\section{United-atom quadrupole shift of two-centre levels with $l>0$}

\subsection{Premises and conventions}

One electron moves in the field of two fixed point nuclei with charges $Z_a>0$ and $Z_b>0$, a distance $R$ apart. It obeys the non-relativistic Schr\"odinger equation without spin. Atomic units are used: lengths are in Bohr radii $a_0$ and energies in hartrees $E_{\rm h}$. The nuclei lie on the $z$ axis at $z_a$ and $z_b$, and $\theta$ is the polar angle from that axis. The electronic energy $E_{\rm el}$ is an eigenvalue of
\begin{equation}
H=-\tfrac12\nabla^2-\frac{Z_a}{|\mathbf r-z_a\hat{\mathbf z}|}-\frac{Z_b}{|\mathbf r-z_b\hat{\mathbf z}|}.
\label{eq:H}
\end{equation}
The nuclear repulsion $Z_aZ_b/R$, which adds the same amount to every level at a given $R$, is not included in $E_{\rm el}$.

At $R=0$ the nuclei merge into a united atom of charge $Z=Z_a+Z_b$, with Hamiltonian $H_0=-\tfrac12\nabla^2-Z/r$. Its bound states are the hydrogenic ones,
\begin{equation}
\psi_{nlm}=\frac{u_l(r)}{r}\,Y_{lm}(\theta,\varphi),\qquad E_n=-\frac{Z^2}{2n^2},
\label{eq:hyd}
\end{equation}
where the $Y_{lm}$ are orthonormal spherical harmonics in the Condon--Shortley convention. The radial functions, on which the index $n$ is suppressed, are real, are normalised by $\int_0^\infty u_l^2\,dr=1$, and satisfy
\begin{equation}
u_l''=U_l\,u_l,\qquad U_l=\frac{l(l+1)}{r^2}-\frac{2Z}{r}+\frac{Z^2}{n^2},
\label{eq:rad}
\end{equation}
with primes denoting derivatives with respect to $r$. Each $u_l$ is the product of $r^{l+1}$, a polynomial and $e^{-Zr/n}$, so that
\begin{equation}
|u_l(r)|\le C\,r^{l+1}e^{-\kappa r},\qquad \kappa=\frac{Z}{2n}.
\label{eq:ubound}
\end{equation}

The limit considered is $R\to0$ at fixed $Z_a$, $Z_b$ and $n$. Here and below $C$ stands for a constant independent of $R$, not necessarily the same at each occurrence, and $O(R^s)$ for a quantity bounded in magnitude by $CR^s$ at all sufficiently small $R$. We write $\|f\|_p=(\int|f|^p\,d^3r)^{1/p}$; a norm without subscript is that for $p=2$, or the corresponding operator norm.

Both $H$ and $H_0$ commute with the angular momentum about the $z$ axis, so we work in the space of functions with one value of $m$. States with $m=0$ are labelled $\sigma$ and those with $|m|=1$ are labelled $\pi$. In this space the level $E_n$ belongs to the $n-|m|$ functions with $l=|m|,\dots,n-1$, which we call the block. Because they are degenerate, the shift of any one of them has to be obtained from the matrix of the perturbation in the whole block.

\subsection{The perturbation about the centre of charge}

We place the origin at the centre of nuclear charge,
\begin{equation}
z_a=-\frac{Z_b}{Z}R,\qquad z_b=\frac{Z_a}{Z}R,
\label{eq:pos}
\end{equation}
so that $z_b-z_a=R$ and both distances $d_i=|z_i|$ are smaller than $R$. The axial moments $M_k=Z_az_a^k+Z_bz_b^k$ then obey $|M_k|\le ZR^k$, and the first three are
\begin{equation}
M_0=Z,\qquad M_1=0,\qquad
M_2=\frac{Z_aZ_b^2+Z_bZ_a^2}{Z^2}R^2=\frac{Z_aZ_b}{Z}R^2 .
\label{eq:mom}
\end{equation}

The perturbation is $V=H-H_0$. The Laplace expansion of the two inverse distances in Eq.~\eqref{eq:H}, valid for $r\ne d_a,d_b$, gives $V=\sum_{k\ge0}v_k(r)P_k(\cos\theta)$ with Legendre polynomials $P_k$ and
\begin{equation}
v_k(r)=\frac{Z}{r}\,\delta_{k0}-\sum_{i=a,b}Z_i\,(\operatorname{sgn}z_i)^k\,
\frac{\min(r,d_i)^k}{\max(r,d_i)^{k+1}} .
\label{eq:vk}
\end{equation}
The last fraction lies between $0$ and $1/r$. Hence, for every $k$ and $r$,
\begin{equation}
|v_k(r)|\le Z/r .
\label{eq:vin}
\end{equation}
For $r>R$ the sum over nuclei equals $M_k/r^{k+1}$. The monopole cancels against $Z/r$ and the dipole vanishes by the choice of origin, which leaves
\begin{equation}
v_0=v_1=0,\qquad v_k=-\frac{M_k}{r^{k+1}}\quad(k\ge2),\qquad r>R .
\label{eq:vout}
\end{equation}
The leading term outside the nuclei is therefore the quadrupole potential $-M_2P_2(\cos\theta)/r^3$. Since $|P_k|\le1$, summing the geometric series gives
\begin{equation}
|V|\le\sum_{k\ge2}\frac{ZR^k}{r^{k+1}}\le\frac{2ZR^2}{r^3},\qquad r>2R .
\label{eq:tail}
\end{equation}

Both nuclear positions are proportional to $R$, so $V(\mathbf r)=R^{-1}\bar V(\mathbf r/R)$, where $\bar V$ is the perturbation at $R=1$. The function $\bar V$ has three Coulomb singularities and, by Eq.~\eqref{eq:tail}, falls off at least as $r^{-3}$. Thus $|\bar V|^p$ is integrable for $1<p<3$, and a change of variable gives $\|V\|_p=R^{3/p-1}\|\bar V\|_p$. The two cases needed below are
\begin{equation}
\|V\|_{3/2}=O(R),\qquad \|V\|_{6/5}=O(R^{3/2}).
\label{eq:norms}
\end{equation}

\subsection{Reduction to the degenerate block}

Let $P$ be the projector onto the block and $Q=1-P$. We look for eigenvalues $E$ of $H$ in the window $|E-E_n|\le\delta$, where $\delta=(E_{n+1}-E_n)/2$. Every point of the spectrum of $H_0$ in the range of $Q$ is at least $\delta$ away from this window. Writing an eigenfunction as $\phi+\chi$, with $\phi=P\phi$ and $\chi=Q\chi$, and projecting the Schr\"odinger equation gives
\begin{equation}
PV\phi+PV\chi=(E-E_n)\phi,\qquad QV\phi+Q(H-E)Q\,\chi=0 .
\end{equation}
If $G(E)=[Q(H-E)Q]^{-1}$ exists on the range of $Q$, the second equation yields $\chi=-GQV\phi$, and the first becomes a Hermitian matrix problem of dimension $n-|m|$:
\begin{equation}
h(E)\,\phi=(E-E_n)\,\phi,\qquad h=PVP-S,\qquad S=PVQ\,G\,QVP .
\label{eq:eff}
\end{equation}
The matrix $S$ contains the coupling to all other shells and to the continuum, to all orders in $V$. We now show that $G$ exists for small $R$, and bound $S$.

Since $H_0\ge-Z^2/2$, the operator $B=(H_0+Z^2)^{1/2}$ is positive and has a bounded inverse. The operator $-\tfrac14\nabla^2-Z/r$ is a hydrogenic Hamiltonian for mass $2$, with lowest eigenvalue $-Z^2$. Therefore $H_0+Z^2\ge-\tfrac14\nabla^2$, that is, $\|\nabla f\|\le2\|Bf\|$. The Sobolev inequality in three dimensions, $\|f\|_6\le C\|\nabla f\|$ for square-integrable $f$ with square-integrable gradient, then gives $\|f\|_6\le C\|Bf\|$. H\"older's inequality gives
\begin{equation}
|\langle f|V|g\rangle|\le\|f\|_6\|V\|_{3/2}\|g\|_6,\qquad
|\langle f|V|\psi\rangle|\le\|f\|_6\|V\psi\|_{6/5}.
\end{equation}
We take for $f$ and $g$ the images under $B^{-1}$ of arbitrary normalised functions, and for $\psi$ a member of the block. With Eq.~\eqref{eq:norms} it follows that
\begin{equation}
\|B^{-1}VB^{-1}\|=O(R),\qquad \|B^{-1}V\psi\|\le C\|V\psi\|_{6/5}.
\label{eq:rel}
\end{equation}

Because $B$ commutes with $Q$, on the range of $Q$ we can write $Q(H-E)Q=BKB$ with
\begin{equation}
K=\frac{H_0-E}{H_0+Z^2}+QB^{-1}VB^{-1}Q .
\end{equation}
The inverse of the first term has norm at most $1+|E+Z^2|/\delta$, and the second term is $O(R)$. For small $R$ the Neumann series for $K^{-1}$ therefore converges, with a bound that is uniform in the window. Hence $G=B^{-1}K^{-1}B^{-1}$ exists. With $\lambda$ denoting a second orbital quantum number in the block, Eq.~\eqref{eq:rel} gives
\begin{equation}
|S_{\lambda l}|\le C\,\|V\psi_{n\lambda m}\|_{6/5}\,\|V\psi_{nlm}\|_{6/5}.
\label{eq:Sb}
\end{equation}

Every $\psi_{nlm}$ is bounded, so each norm on the right is $O(R^{3/2})$ by Eq.~\eqref{eq:norms}. For $l\ge1$ the bound improves, because Eq.~\eqref{eq:ubound} gives $|\psi_{nlm}|\le Cre^{-\kappa r}$. The region $r<2R$ then contributes at most $CR\|V\|_{6/5}=O(R^{5/2})$ to the norm. By Eq.~\eqref{eq:tail}, the region $r>2R$ contributes at most $CR^2\|r^{-2}e^{-\kappa r}\|_{6/5}$. This last norm is finite, since its radial integrand behaves as $r^{-2/5}$ at the origin. Thus $\|V\psi_{nlm}\|_{6/5}=O(R^2)$ for $l\ge1$, and, uniformly in the window,
\begin{equation}
S_{\lambda l}=O(R^3)\quad\text{for all }\lambda,l,\qquad
S_{ll}=O(R^4)\quad\text{for }l\ge1 .
\label{eq:S}
\end{equation}
The terms of order $R^2$ in $h$ are consequently those of $PVP$.

\subsection{Matrix elements in the block}

Inserting the multipole expansion gives
\begin{equation}
V_{\lambda l}=\sum_k A^{(k)}_{\lambda l}\int_0^\infty u_\lambda v_k u_l\,dr,\qquad
A^{(k)}_{\lambda l}=\int Y_{\lambda m}^*P_k(\cos\theta)\,Y_{lm}\,d\Omega .
\label{eq:Vll}
\end{equation}
By the triangle and parity rules for an integral of three spherical harmonics, $A^{(k)}_{\lambda l}$ vanishes unless $|\lambda-l|\le k\le\lambda+l$ and $\lambda+l+k$ is even. The sum is therefore finite.

We split each radial integral at $r=R$. By Eqs.~\eqref{eq:ubound} and \eqref{eq:vin}, the inner part is at most $C\int_0^R r^{\lambda+l+1}dr=O(R^{\lambda+l+2})$. In the outer part Eq.~\eqref{eq:vout} applies, so that the terms with $k=0$ and $k=1$ vanish there. For $k\ge2$ the integrand $u_\lambda u_l\,r^{-k-1}$ is bounded by $Cr^{\lambda+l+1-k}$, which is integrable at the origin because $k\le\lambda+l$. Extending the outer integral down to $r=0$ changes the term by $M_k\,O(R^{\lambda+l+2-k})$, which is again $O(R^{\lambda+l+2})$. With the definition
\begin{equation}
I_s(\lambda,l)=\int_0^\infty\frac{u_\lambda u_l}{r^s}\,dr
\end{equation}
we obtain
\begin{equation}
V_{\lambda l}=-\sum_{k=2}^{\lambda+l}M_k\,A^{(k)}_{\lambda l}\,I_{k+1}(\lambda,l)+O(R^{\lambda+l+2}),
\label{eq:multi}
\end{equation}
where the sum is empty if $\lambda+l<2$.

For a diagonal element with $l\ge1$, the parity rule removes the odd $k$. The terms with $k\ge4$ and the remainder are $O(R^4)$, so
\begin{equation}
V_{ll}=-M_2\,A^{(2)}_{ll}\,I_3(l,l)+O(R^4),\qquad l\ge1 .
\label{eq:diag}
\end{equation}
For an off-diagonal element, $\lambda+l\ge1$, and both the remainder and the terms with $k\ge3$ are $O(R^3)$. The term with $k=2$ requires $|\lambda-l|=2$. Hence
\begin{equation}
V_{l+2,l}=-M_2\,A^{(2)}_{l+2,l}\,I_3(l+2,l)+O(R^3),
\label{eq:off}
\end{equation}
the transposed element is the same, and all other off-diagonal elements are $O(R^3)$. For $\lambda=l=0$ the remainder in Eq.~\eqref{eq:multi} is itself of order $R^2$; this element is evaluated separately below.

\subsection{Radial integrals}

A single identity determines the radial integrals in both Eq.~\eqref{eq:diag} and Eq.~\eqref{eq:off}. Take two functions of the same shell with $\lambda+l\ge1$, and put
\begin{equation}
L=l(l+1),\quad \Lambda=\lambda(\lambda+1),\quad D=\Lambda-L,\quad
w=u_lu_\lambda'-u_l'u_\lambda .
\end{equation}
The two functions have the same energy, so Eq.~\eqref{eq:rad} gives $w'=Du_\lambda u_l/r^2$. The function $w$ decays exponentially at infinity and vanishes at least as $r^{\lambda+l+1}$ at the origin. Integrating $w'$, and integrating $w/r^2$ by parts, we find
\begin{equation}
D\,I_2=0,\qquad \int_0^\infty\frac{w}{r^2}\,dr=\int_0^\infty\frac{w'}{r}\,dr=D\,I_3 .
\label{eq:wr}
\end{equation}
Next let $\bar U=(U_l+U_\lambda)/2$, so that $U_l=\bar U-D/(2r^2)$ and $U_\lambda=\bar U+D/(2r^2)$. Equation~\eqref{eq:rad} then gives
\begin{equation}
(u_l'u_\lambda')'=U_l\,u_lu_\lambda'+U_\lambda\,u_l'u_\lambda
=\bar U\,(u_lu_\lambda)'-\frac{D\,w}{2r^2}.
\label{eq:prod}
\end{equation}
We integrate this from $0$ to $\infty$ and treat the term in $\bar U$ by parts. The boundary terms $u_l'u_\lambda'$ and $\bar Uu_lu_\lambda$ vanish at infinity, and they vanish as $r^{\lambda+l}$ at the origin. Using $\bar U'=-(L+\Lambda)/r^3+2Z/r^2$ and the second of Eqs.~\eqref{eq:wr}, we arrive at
\begin{equation}
\left(L+\Lambda-\tfrac12D^2\right)I_3(\lambda,l)=2Z\,I_2(\lambda,l).
\label{eq:key}
\end{equation}

For $\lambda=l+2$ we have $D=4l+6\ne0$, so $I_2=0$ by the first of Eqs.~\eqref{eq:wr}. The bracket in Eq.~\eqref{eq:key} equals $2l^2+6l+6-2(2l+3)^2=-6(l+1)(l+2)$, which is not zero. Therefore
\begin{equation}
I_3(l+2,l)=0 .
\label{eq:zero}
\end{equation}
The quadrupole potential does not mix different $l$ within a shell, and every off-diagonal element of $PVP$ is $O(R^3)$.

For $\lambda=l\ge1$ we have $D=0$, and Eq.~\eqref{eq:key} reads $l(l+1)I_3=ZI_2$. The integral $I_2(l,l)$ follows from the Hellmann--Feynman theorem. The radial Hamiltonian $-\tfrac12d^2/dr^2+l(l+1)/(2r^2)-Z/r$, with solutions that behave as $r^{l+1}$ at the origin, has the eigenvalues $-Z^2/[2(n_r+l+1)^2]$ for real $l>-\tfrac12$, where $n_r$ is the number of radial nodes. Differentiating with respect to $l$ at fixed $n_r$, and then setting $n_r+l+1=n$, gives $(l+\tfrac12)I_2=Z^2/n^3$. Thus
\begin{equation}
I_2(l,l)=\frac{2Z^2}{n^3(2l+1)},\qquad
I_3(l,l)=\frac{2Z^3}{n^3\,l(l+1)(2l+1)},
\label{eq:r3}
\end{equation}
the first for $l\ge0$ and the second for $l\ge1$.

The $s$ state is a member of every block with $m=0$, so its diagonal element is needed as well. For $\lambda=l=0$, Eq.~\eqref{eq:prod} reduces to $(u_0'^{\,2})'=U_0(u_0^2)'$. On integration the left side now leaves a boundary term at the origin, with the result $u_0'(0)^2=2ZI_2(0,0)=4Z^3/n^3$. Hence $u_0^2=(4Z^3/n^3)\,r^2$ up to terms of order $r^3$. In Eq.~\eqref{eq:Vll} the single term $k=0$ survives, and by Eq.~\eqref{eq:vk} nucleus $i$ contributes $Z_i(1/r-1/d_i)$ to $v_0$ for $r<d_i$ and nothing beyond. Since $\int_0^d r^2(1/r-1/d)\,dr=d^2/6$,
\begin{equation}
V_{00}=\frac{4Z^3}{n^3}\,\frac{M_2}{6}+O(R^3)=\frac{2Z_aZ_bZ^2}{3n^3}R^2+O(R^3).
\label{eq:s}
\end{equation}

\subsection{Angular integral}

The spherical harmonics obey the recurrence
\begin{equation}
\cos\theta\;Y_{lm}=\alpha_{l+1}Y_{l+1,m}+\alpha_lY_{l-1,m},\qquad
\alpha_l=\sqrt{\frac{l^2-m^2}{4l^2-1}} .
\end{equation}
The mean value of $\cos^2\theta$ is the squared norm of the left side. By orthonormality,
\begin{equation}
\langle\cos^2\theta\rangle=\alpha_{l+1}^2+\alpha_l^2=\frac{2l(l+1)-2m^2-1}{(2l-1)(2l+3)} .
\end{equation}
With $P_2=(3\cos^2\theta-1)/2$ and $(2l-1)(2l+3)=4l(l+1)-3$, this gives
\begin{equation}
A^{(2)}_{ll}=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)} .
\label{eq:ang}
\end{equation}

\subsection{The level shifts}

Inserting Eqs.~\eqref{eq:mom}, \eqref{eq:r3} and \eqref{eq:ang} into Eq.~\eqref{eq:diag} gives $V_{ll}=c_lR^2+O(R^4)$ for $l\ge1$, where
\begin{equation}
c_l=-\frac{Z_aZ_b}{Z}\cdot\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}\cdot\frac{2Z^3}{n^3\,l(l+1)(2l+1)} .
\label{eq:c}
\end{equation}
For $l=0$ we define $c_0=2Z_aZ_bZ^2/(3n^3)$, in accordance with Eq.~\eqref{eq:s}. Together with Eqs.~\eqref{eq:S} and \eqref{eq:zero}, these results show that
\begin{equation}
h_{\lambda l}=c_lR^2\,\delta_{\lambda l}+O(R^3),\qquad
h_{ll}=c_lR^2+O(R^4)\quad(l\ge1),
\label{eq:h}
\end{equation}
uniformly in the window.

Let $\mu_j(E)$ be the eigenvalues of $h(E)$ in ascending order. They are continuous in $E$, and they do not increase with $E$, because $dS/dE=PVQ\,G^2QVP$ is positive semidefinite. The function $E-E_n-\mu_j(E)$ is therefore strictly increasing. As $\mu_j=O(R^2)$, for small $R$ this function is negative at the lower end of the window and positive at the upper end, so it has one zero for each $j$. By Eq.~\eqref{eq:eff} these $n-|m|$ zeros are the levels of $H$ in the window. Weyl's inequality states that the ordered eigenvalues of two Hermitian matrices differ by no more than the norm of their difference. Applied to Eq.~\eqref{eq:h}, it shows that the levels are $E_n+c_lR^2+O(R^3)$, one for each $l$ of the block.

The remainder is smaller for a level with $l\ge1$ whose coefficient $c_l$ differs from all the other $c_\lambda$ of the block. At that level, the submatrix of $h-(E-E_n)$ obtained by deleting row and column $l$ is diagonal with entries $(c_\lambda-c_l)R^2$, up to $O(R^3)$. Its inverse is $O(R^{-2})$. Solving Eq.~\eqref{eq:eff} for the other components of $\phi$ shows them to be $O(R^{-2})\,O(R^3)=O(R)$ relative to component $l$. Since $\chi$ also tends to zero, by Eq.~\eqref{eq:rel}, the state tends to $\psi_{nlm}$, which justifies labelling it by $l$. In row $l$ the other components multiply elements that are $O(R^3)$, so $E-E_n=h_{ll}+O(R^4)$.

For the Hamiltonian \eqref{eq:H}, for $1\le l\le n-1$ and $|m|\le l$, and for $R\to0$ at fixed charges and $n$, the result is therefore
\begin{equation}
E_{\rm el}=-\frac{Z^2}{2n^2}
-\frac{2Z_aZ_bZ^2R^2\,[\,l(l+1)-3m^2\,]}{n^3\,l(l+1)(2l-1)(2l+1)(2l+3)}+O(R^4).
\label{eq:result}
\end{equation}
If $c_l$ coincides with another coefficient of the same block, the formula holds with $O(R^3)$ in place of $O(R^4)$.

The term in $R^2$ lowers the levels with $3m^2<l(l+1)$ and raises those with $3m^2>l(l+1)$; at given $n$ and $l$ it increases with $|m|$. Because $\sum_{m=-l}^{l}m^2=l(l+1)(2l+1)/3$, its sum over the $2l+1$ values of $m$ is zero. The quadrupole thus splits the united-atom level $nl$ without moving its mean at this order.

For $n=2$ the block with $m=0$ contains $2s$ and $2p$, and each block with $|m|=1$ contains a single $2p$ state. The coefficients are
\begin{equation}
c_{2s\sigma}=\frac{Z_aZ_bZ^2}{12},\qquad
c_{2p\sigma}=-\frac{Z_aZ_bZ^2}{60},\qquad
c_{2p\pi}=\frac{Z_aZ_bZ^2}{120}.
\label{eq:n2}
\end{equation}
The two $\sigma$ coefficients have opposite signs and are thus distinct, so both $2p$ levels have a remainder $O(R^4)$. For $\mathrm{H}_2^+$, with $Z_a=Z_b=1$ and $Z=2$, the centre of charge is a centre of inversion. The $p$ states are odd under inversion, which is indicated by the label $u$, and
\begin{equation}
E_{\rm el}(2p\sigma_u)=-\frac12-\frac{R^2}{15}+O(R^4),\qquad
E_{\rm el}(2p\pi_u)=-\frac12+\frac{R^2}{30}+O(R^4).
\end{equation}

\subsection{Numerical illustration: the $n=2$ levels of $\mathrm{LiH}^{3+}$}

For $\mathrm{LiH}^{3+}$ the charges are $Z_a=3$ and $Z_b=1$. The united atom is $\mathrm{Be}^{3+}$, with $Z=4$ and $E_2=-2\,E_{\rm h}$. We choose $R=0.02\,a_0$, or 1.06 pm. Equation~\eqref{eq:pos} places the lithium nucleus at $z_a=-0.005\,a_0$ and the proton at $z_b=0.015\,a_0$, and Eq.~\eqref{eq:mom} gives $M_2=\tfrac34R^2$. For the $2p$ states $I_3(1,1)=2.67\,a_0^{-3}$, while $A^{(2)}_{11}$ is $\tfrac25$ for $\sigma$ and $-\tfrac15$ for $\pi$. Equation~\eqref{eq:n2} yields the following coefficients $c$, shifts and electronic energies through order $R^2$.

\begin{center}
\begin{tabular}{lrrrc}
\hline
Level & $c$ ($E_{\rm h}/a_0^2$) & $cR^2$ (meV) & $E_2+cR^2$ ($E_{\rm h}$) & Remainder\\
\hline
$2p\sigma$ & $-0.80$ & $-8.708$ & $-2.00032$ & $O(R^4)$\\
$2p\pi$ & $0.40$ & $4.354$ & $-1.99984$ & $O(R^4)$\\
$2s\sigma$ & $4.00$ & $43.54$ & $-1.99840$ & $O(R^3)$\\
\hline
\end{tabular}
\end{center}

The step from Eq.~\eqref{eq:Vll} to Eq.~\eqref{eq:diag} can be followed numerically at this distance. With $u_1^2=Z^5r^4e^{-Zr}/24$ and the full functions $v_0$ and $v_2$ of Eq.~\eqref{eq:vk}, quadrature of Eq.~\eqref{eq:Vll} gives $V_{11}=-8.696$ meV for $2p\sigma$ and $V_{11}=4.353$ meV for $2p\pi$. These differ from the tabulated quadrupole shifts by 0.13 and 0.03 per cent, respectively; the differences are the $O(R^4)$ remainder of Eq.~\eqref{eq:diag}.

The shift of the $2p\sigma$ and $2p\pi$ levels from $E_2$ is plotted against $R$ for $Z_a=3$ and $Z_b=1$, both as the quadrupole term $cR^2$ and as the full first-order element $V_{11}$, which does not include the coupling $S$ to other shells. The two agree as $R\to0$, where $2p\sigma$ falls twice as fast as $2p\pi$ rises. With growing $R$ the quadrupole term overestimates the magnitude of $V_{11}$, more so for $\sigma$ than for $\pi$.

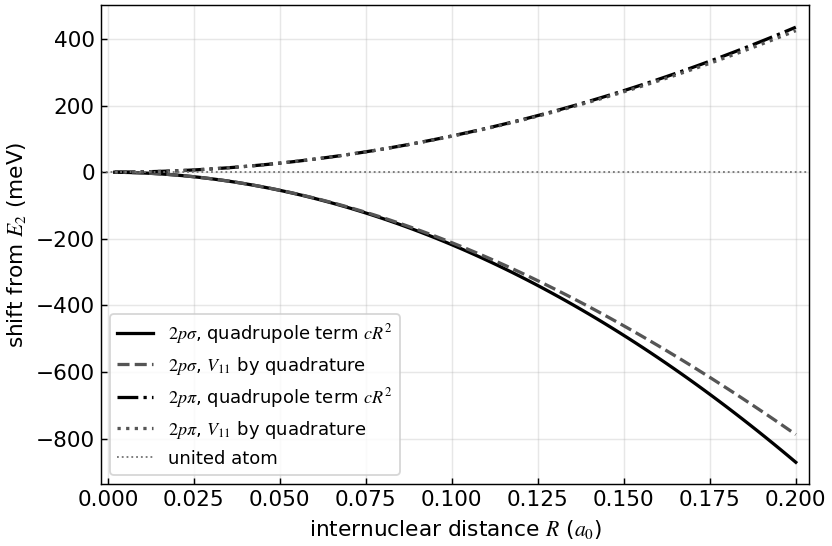

Through order $R^2$ the levels lie in the order $2p\sigma<2p\pi<2s\sigma$. The $2p\sigma$ level falls by twice the amount by which the doubly degenerate $2p\pi$ level rises, and their separation is
\begin{equation}
(c_{2p\pi}-c_{2p\sigma})R^2=\frac{Z_aZ_bZ^2R^2}{40}=13.1\ \text{meV}.
\end{equation}